Charged with electrons and holes, a quantum well, a semiconductor layer a few nanometres thick, amplifies light. We modelled a CdTe-like well at 300 K, keeping one pair of energy bands: the lowest for electrons and the lowest for holes. Its material gain $g$ is the fractional growth in light power per length of well material. With the number of carriers per area fixed, $g$ nearly halves between 5 and 10 nm (blue, Fig. 1a). Multiplying by the width $L$ gives $G=gL$, the power added in one crossing, and the blue curve becomes almost level (Fig. 1b). In this model, the narrow well's high $g$ is nearly the same amplification divided by less thickness.

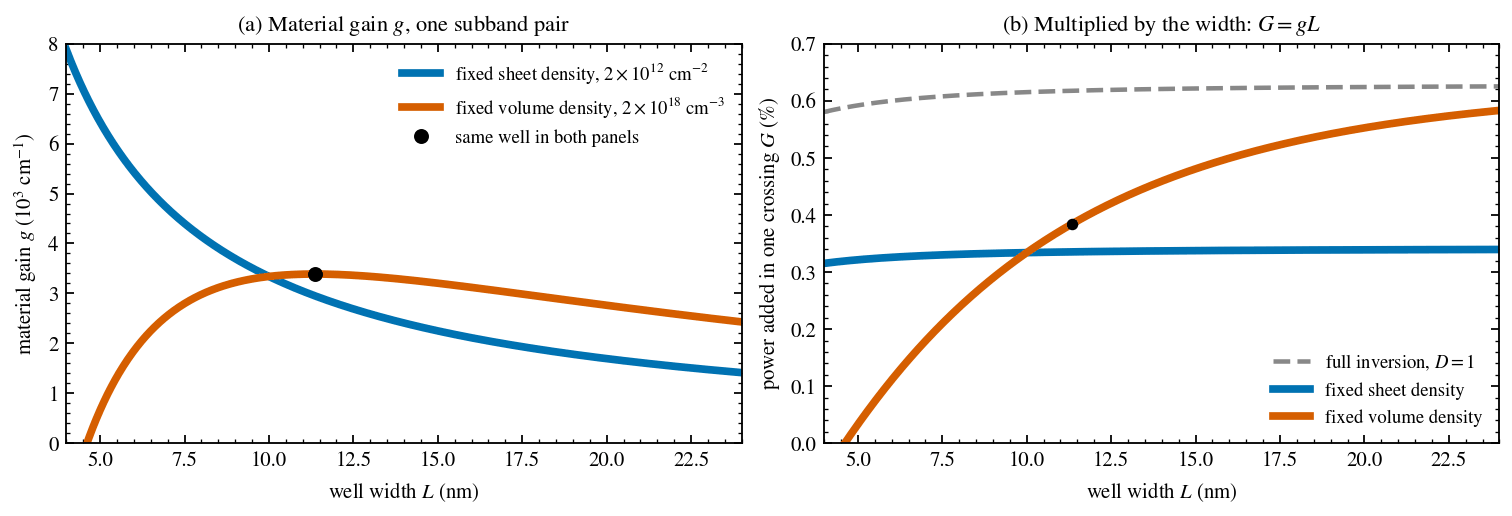

**Figure 1. Gain against well width.** (a) Material gain $g$. (b) Gain per crossing, $G=gL$, for light passing perpendicular to the layer. Blue: fixed carriers per area; orange: fixed carriers per volume; dashed: upper electron states full, lower ones empty ($D=1$). The dot marks the same well in both panels. Calculated with rough typical parameters, without line broadening.

Fixing the carriers per volume adds a second effect: a wider well now holds more carriers per area. Amplification begins where the orange curve leaves zero, near 4.6 nm. Multiplying this width by $2\times10^{18}$ cm⁻³ gives a threshold of about $0.9\times10^{12}$ cm⁻², less than half the density used for the blue curve.

The dashed curve supplies the ceiling. Orange height divided by dashed height is the inversion $D$, the occupation of the upper states minus that of the lower. At the dot, $D\approx0.38/0.62\approx0.6$, so material gain peaks with over a third of the available amplification unused. Follow orange to the right of the dot in both panels: $G$ still changes in the well's favour, but by a smaller factor than $L$, which is why $g$ turns over. In real wells, even at 4 nm, further bands take carriers from this pair, and they take more as the well widens. With carriers per area fixed, the pair's inversion then falls with width instead of staying constant.